\section{Space-charge-limited leakage with a field-dependent mobility}

An oxide film of thickness $t$ carries a one-carrier current that its own injected charge limits. Traps hold most of that charge, and the field helps carriers out of them. The current density is
\begin{equation}
J=\frac{9}{8}\,\frac{\varepsilon u_0V^2}{t^3}\left[1+\frac{24}{35}\sqrt{\frac32}\;g\sqrt{\frac Vt}+O\!\left(\frac{g^2V}{t}\right)\right],
\label{main}
\end{equation}
with a first coefficient $c_1=\frac{24}{35}\sqrt{3/2}=$ 0.840. This page derives the bracket, finds its form at the other end of the scale, and locates the crossovers for a TiO$_2$ film.

\subsection{Model and conventions}

The coordinate $x$ runs from the injecting contact ($x=0$) to the exit contact ($x=t$). $F\ge 0$ is the magnitude of the field that drives the carriers towards the exit, $V>0$ is the magnitude of the voltage across the film, and $J>0$ is the magnitude of the current density. The density $n$ counts all injected carriers, free and trapped, each with charge magnitude $q$. The premises are:
\begin{itemize}
\item steady state in one dimension, with drift current and no diffusion;
\item no charge in the film other than the injected carriers, and a constant static permittivity $\varepsilon$;
\item a mobility referred to the total density $n$, $u(F)=u_0\exp(g\sqrt F)$ with $g\ge0$;
\item zero field at the injecting contact, $F(0)=0$.
\end{itemize}
The current equation and Gauss's law are
\begin{equation}
J=qn\,u_0e^{g\sqrt F}F,\qquad \frac{dF}{dx}=\frac{qn}{\varepsilon}.
\end{equation}
Eliminating $n$ gives one equation for the field:
\begin{equation}
J\,dx=\varepsilon u_0\,F e^{g\sqrt F}\,dF .
\label{ode}
\end{equation}

\subsection{Dimensional analysis}

Equation \eqref{ode} contains $\varepsilon$ and $u_0$ as a product. The problem therefore links five quantities: $J$, $\varepsilon u_0$, $g$, $V$ and $t$. Their units are built from three independent ones (ampere, volt, metre), so two dimensionless groups remain. Take
\begin{equation}
s=g\sqrt{\frac Vt},\qquad \Phi(s)=\frac{8}{9}\,\frac{Jt^3}{\varepsilon u_0V^2}.
\end{equation}
Every solution then has the form
\begin{equation}
J=\frac98\,\frac{\varepsilon u_0V^2}{t^3}\,\Phi(s).
\label{scaling}
\end{equation}

Two consequences follow before anything is solved. First, $Jt$ depends on $V$ and $t$ through $V/t$ alone, so data from films of different thickness fall on one curve when $Jt$ is plotted against $V/t$. Second, let $m=\partial\ln J/\partial\ln V$ at fixed $t$. Since $s\propto V^{1/2}t^{-1/2}$,
\begin{equation}
m=2+\frac s2\,\frac{d\ln\Phi}{ds},\qquad \frac{\partial\ln J}{\partial\ln t}=-(1+m).
\label{slopes}
\end{equation}
A voltage sweep on one film thus fixes the local thickness exponent.

\subsection{Solution in parametric form}

Let $F_m=F(t)$ be the field at the exit contact and $y=g\sqrt{F_m}$. Integrating \eqref{ode} across the film gives $Jt$. Multiplying \eqref{ode} by $F$ first and then integrating gives $JV$. With $F=F_mz^2$,
\begin{equation}
Jt=\frac{\varepsilon u_0F_m^2}{2}A(y),\qquad JV=\frac{\varepsilon u_0F_m^3}{3}B(y),
\label{param}
\end{equation}
\begin{equation}
A(y)=4\int_0^1z^3e^{yz}\,dz,\qquad B(y)=6\int_0^1z^5e^{yz}\,dz .
\end{equation}
Both functions equal 1 at $y=0$. Dividing the two parts of \eqref{param} gives $V/t=\frac23F_mB/A$, and therefore
\begin{equation}
s^2=\frac23\,y^2\,\frac{B(y)}{A(y)},\qquad \Phi=\frac{A(y)^3}{B(y)^2}.
\label{phi}
\end{equation}

The slope $m$ has a compact form. At fixed $t$, a change $dF_m$ gives $t\,dJ=\varepsilon u_0F_me^{y}\,dF_m$ and $d(JV)=F_m\,t\,dJ$. Expanding $d(JV)=J\,dV+V\,dJ$ leaves $J\,dV=(F_mt-V)\,dJ$, so
\begin{equation}
m=\frac{V}{F_mt-V},\qquad \frac{F_m}{V/t}=1+\frac1m .
\label{m}
\end{equation}
The field rises from zero to $F_m$, hence $V<F_mt$ and $m>0$. Since $J$ grows with $F_m$, $V$ does too, and each $s$ belongs to one $y$. Equation \eqref{m} also turns a measured slope into the ratio of exit field to mean field, within the premises above.

\subsection{Weak field effect: small $s$}

Expanding the exponential under the integrals gives
\begin{equation}
A=1+\frac45y+\frac13y^2+\dots,\qquad B=1+\frac67y+\frac38y^2+\dots
\end{equation}
Their logarithms are
\begin{equation}
\ln A=\frac45y+\frac{y^2}{75}+\dots,\qquad \ln B=\frac67y+\frac{3y^2}{8\cdot7^2}+\dots
\end{equation}
Two effects compete at first order. At a given exit field the current rises, since $J\propto A$. The field also becomes more uniform, so a given voltage needs a smaller exit field. To see the second effect, define $p=\sqrt{3/2}\,s$. Then \eqref{phi} gives
\begin{equation}
p=y\sqrt{B/A}=y+\frac{y^2}{35}+\dots,\qquad y=p-\frac{p^2}{35}+\dots
\end{equation}
For the current factor,
\begin{equation}
\ln\Phi=3\ln A-2\ln B=\frac{24}{35}\,y+\left(\frac{11}{70}\right)^2y^2+\dots
\end{equation}
Inserting $y(p)$ changes the quadratic coefficient to $(11/70)^2-24/35^2=1/14^2$. The result is
\begin{equation}
\ln\Phi=\frac{24}{35}\,p+\left(\frac{p}{14}\right)^2+O(p^3),\qquad p=\sqrt{\frac32}\,g\sqrt{\frac Vt}.
\label{weak}
\end{equation}
Exponentiation gives
\begin{equation}
\Phi=1+c_1s+c_2s^2+O(s^3),\qquad c_2=\frac{c_1^2}{2}+\frac{3}{2\cdot14^2},
\end{equation}
with $c_2=$ 0.360. The first two terms are \eqref{main}. Most of $c_2$ comes from $c_1^2/2$, so $\exp(c_1s)$ reproduces the second-order term except for the part $3/(2\cdot14^2)=$ 0.00765.

At $g=0$ the exit field is $\frac32V/t$ and $m=2$. The leading change of slope is $m=2+\frac12c_1s$.

\subsection{Strong field effect: large $s$}

For large $y$ the integrals are dominated by $z$ near 1, the exit side. Repeated integration by parts, with terms smaller by a factor of order $e^{-y}$ (times powers of $y$) dropped, gives
\begin{equation}
A=\frac{4e^y}{y}\left(1-\frac3y+\frac6{y^2}+\dots\right),\qquad
B=\frac{6e^y}{y}\left(1-\frac5y+\frac{20}{y^2}+\dots\right).
\end{equation}
From \eqref{phi},
\begin{equation}
s^2=y^2-2y+8+O(y^{-1}),\qquad y=s+1-\frac{7}{2s}+O(s^{-2}),
\end{equation}
\begin{equation}
\Phi=\frac{16}{9}\,\frac{e^y}{y}\left(1+\frac1y+O(y^{-2})\right).
\end{equation}
On inserting $y(s)$, the $1/s$ term from $-\ln y$ cancels the one from the last bracket. What remains is
\begin{equation}
\Phi=\frac{16e}{9}\,\frac{e^s}{s}\left[1-\frac{7}{2s}+O(s^{-2})\right],
\end{equation}
where $e$ is the base of natural logarithms. In the original variables,
\begin{equation}
J=\frac{2e\,\varepsilon u_0V^{3/2}}{g\,t^{5/2}}\exp\!\left(g\sqrt{\frac Vt}\right)\left[1-\frac72\,\frac{1}{g}\sqrt{\frac tV}+\dots\right].
\label{strong}
\end{equation}
The slope is $m=\frac32+\frac s2+\frac{7}{4s}+\dots$. By \eqref{m}, the exit field approaches the mean field as $1+2/s$. The shift of $y$ by 1 supplies the factor $e$: even a small excess of exit field changes the prefactor, since it enters an exponent.

The full current factor $\Phi$ pulls away from the linear bracket $1+c_1s$ well before it comes near the leading strong form, which it approaches from below. All curves are drawn against $s$, the only parameter of $\Phi$; the full one follows from \eqref{phi}, and the strong form is taken without its correction in $1/s$. The exponential $e^{c_1s}$ stays close to $\Phi$ much further than the linear bracket does.

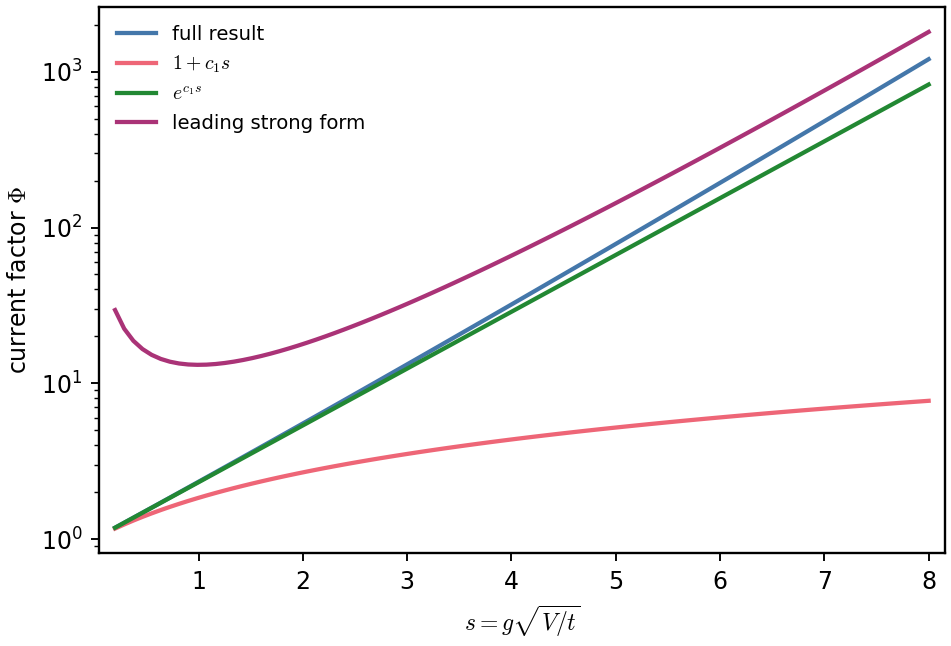

\subsection{What each parameter does}

With the other parameters fixed, the limits are:

\begin{tabular}{lll}
Parameter & Weak form \eqref{main} & Strong form \eqref{strong}\\
\hline
$V$ & $V\to0$ & $V\to\infty$\\
$t$ & $t\to\infty$ & $t\to0$\\
$g$ & $g\to0$ & $g\to\infty$\\
$\varepsilon$, $u_0$ & no crossover, $J\propto\varepsilon u_0$ & no crossover, $J\propto\varepsilon u_0$
\end{tabular}

These are limits of the model equations. The permittivity in this table is the one in Gauss's law; $g$ is held as a separate parameter.

Temperature enters through $u_0$ and $g$. Suppose $u_0=u_a\exp(-E/k_BT)$ and $g=b/(k_BT)$, with $u_a$, $E$, $b$ and $\varepsilon$ independent of temperature. The activation energy at fixed $V$ and $t$ is
\begin{equation}
E_J=-\frac{\partial\ln J}{\partial(1/k_BT)}=E-k_BT\,s\,\frac{d\ln\Phi}{ds}=E-2(m-2)k_BT .
\end{equation}
For small $s$ the reduction $E-E_J$ tends to $c_1b\sqrt{V/t}$. For large $s$ it tends to $b\sqrt{V/t}-k_BT$. The coefficient of $b\sqrt{V/t}$ thus goes from 0.840 at high temperature to 1 at low temperature.

\subsection{Where the crossovers lie}

The natural field scale is $F_g=1/g^2$, which gives $s^2=V/(tF_g)$. The condition $s=1$ defines a voltage $V_g=tF_g$ at fixed thickness, or a thickness $t_g=V/F_g$ at fixed voltage. Three further marks are useful.

\begin{itemize}
\item \textbf{Linear correction.} The second-order term is one tenth of the first at $s=c_1/(10c_2)=$ 0.233.
\item \textbf{Doubled current.} $\Phi=2$ at $s=$ 0.819, from \eqref{phi}.
\item \textbf{Change of slope law.} The lines $m=2+\frac12c_1s$ and $m=\frac32+\frac12s$ meet at $s=1/(1-c_1)=$ 6.24. The full slope there is 4.84.
\end{itemize}

The neglected diffusion sets a lower voltage scale. Take the $g=0$ profile, $F=\frac{3V}{2t}\sqrt{x/t}$ and $n\propto x^{-1/2}$, and the Einstein relation $D=u_0k_BT/q$. The ratio of diffusion to drift current is
\begin{equation}
\frac{-D\,dn/dx}{n u_0F}=\frac{k_BT}{2q\,xF}=\frac{k_BT}{3qV}\left(\frac tx\right)^{3/2}.
\end{equation}
It equals $k_BT/(3qV)$ at the exit and reaches 1 at $x=t\,(k_BT/3qV)^{2/3}$. A drift-only film with a weak field effect therefore needs $k_BT/q\ll V\ll tF_g$. This window opens as the film gets thicker.

\subsection{Numbers for a TiO$_2$ film}

Consider a rutile film of 150 nm at 300 K, with its $c$ axis assumed normal to the contacts. The relative static permittivity along $c$ is 170 (compiled value, Crystal data cards), used here as the film's constant permittivity. The transport parameters are assumed: $u_0=$ 10⁻⁶ cm$^2$/(V s) and $F_g=$ 3 × 10⁶ V/m. The latter means $g=$ 5.77 × 10⁻⁴ (m/V)$^{1/2}$. The currents and crossovers below are those of this model film.

The scale voltage is $V_g=$ 0.450 V. The current is doubled at 0.302 V, and the two slope laws meet at 17.5 V. At 1 V the scale thickness is $t_g=$ 333 nm, so the film is on the thin side of $s=1$.

\begin{tabular}{rrrrrrr}
$V$ (V) & $s$ & $1+c_1s$ & $e^{c_1s}$ & $\Phi$ & $m$ & $J$ (A/m$^2$)\\
\hline
0.2 & 0.667 & 1.56 & 1.75 & 1.76 & 2.28 & 3.52\\
1 & 1.49 & 2.25 & 3.50 & 3.55 & 2.64 & 178\\
5 & 3.33 & 3.80 & 16.4 & 17.7 & 3.47 & 2.23 × 10⁴
\end{tabular}

The columns $\Phi$, $m$ and $J$ come from \eqref{phi}, \eqref{m} and \eqref{scaling}, with $y$ found numerically for each $s$. The linear bracket falls well short at the highest voltage. The exponential $e^{c_1s}$ uses the same coefficient and lies below $\Phi$ by 0.33, 1.6 and 7.4 percent in the three rows.

At 1 V the exit field is 1.38 times the mean field, and the local thickness exponent is −3.64. Under the temperature laws above, the activation energy of the current is lowered by 33.2 meV, which is 0.861 of $b\sqrt{V/t}$.

The linear correction has little room in this film. Its second-order term reaches one tenth of the first at 24.4 mV, below the thermal voltage $k_BT/q=$ 25.9 mV. The diffusion ratio at the exit is then 0.352, so the drift premise fails before the linear form becomes this accurate. To place the same mark at $10\,k_BT/q$, where the exit ratio is 1/30, the film would need a thickness of 1.59 µm with the same $F_g$.

The strong form also needs care. Its correction $7/(2s)$ falls to one tenth at $s=$ 35, which in this film means 551 V. All three table rows lie between the two asymptotic marks, and there the parametric pair \eqref{phi} gives the current.